# Orbit area and cyclotron mass

In a magnetic field $B$ along $z$, a hole moves in $\mathbf k$-space around a contour of constant energy. Two experiments probe that orbit. Quantum oscillations, periodic in $1/B$, measure the area $A$ it encloses. Cyclotron resonance measures how often the hole goes round. The figure allows us to connect the two for a contour that is far from circular. It shows a heavy-hole band near a fourfold-degenerate valence-band top, from a cubic four-band model with round parameters that represent no particular material.

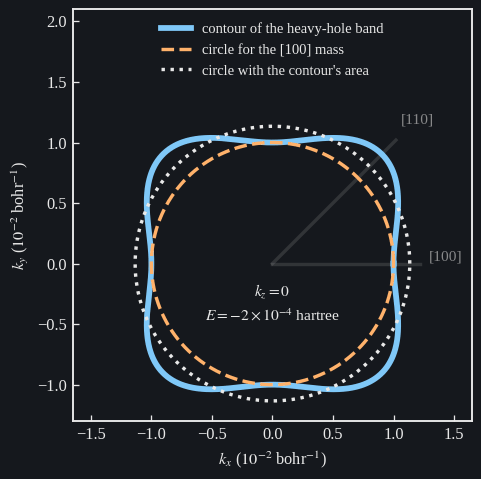

We use Hartree atomic units and write $\varepsilon=-E$ for the depth below the band top. Semiclassically, the cyclotron frequency is $\omega_c=B/m_c$, with

$$
m_c=\frac{1}{2\pi}\frac{dA}{d\varepsilon}.
$$

Resonance therefore responds to the growth of the area with depth, whereas the oscillations respond to the area itself. In this model, $\varepsilon$ is proportional to $k^2$ along every ray, though with a different factor for each direction. A deeper contour is thus an enlarged copy of the blue one, dimples included. Its area is proportional to $\varepsilon$, so $dA/d\varepsilon=A/\varepsilon$ and

$$
m_c=\frac{A}{2\pi\varepsilon}.
$$

The shape enters only through its area. We may therefore replace the blue contour by the dotted circle, whose radius we call $\kappa$:

$$
m_c=\frac{\kappa^2}{2\varepsilon}.
$$

Read $\kappa$ where the dotted circle crosses the positive $k_x$ axis, and insert the depth printed inside the contour. The result is $m_c\approx0.32$ electron masses.

The dashed circle, treated in the same way, gives 0.25, the mass for motion along [100]. The blue contour meets this circle only on the cube axes. The four bulges between them supply the additional area, and with it the heavier cyclotron mass. A hole on this orbit samples all directions in the plane, and $m_c$ is the angular average of the masses along the rays.

The link can also be used in reverse. The oscillation frequency in $1/B$ is $F=A/2\pi$, so

$$
\frac{F}{m_c}=\varepsilon.
$$

Measured on the same orbit, the two quantities give the depth of the Fermi level below the band top, without any knowledge of the warping.

This last step relies on the contours being enlarged copies of one another. Farther from the band top, coupling to other bands changes their shape as they grow. The ratio $F/m_c$ then equals $A/(dA/d\varepsilon)$, which need no longer be the depth.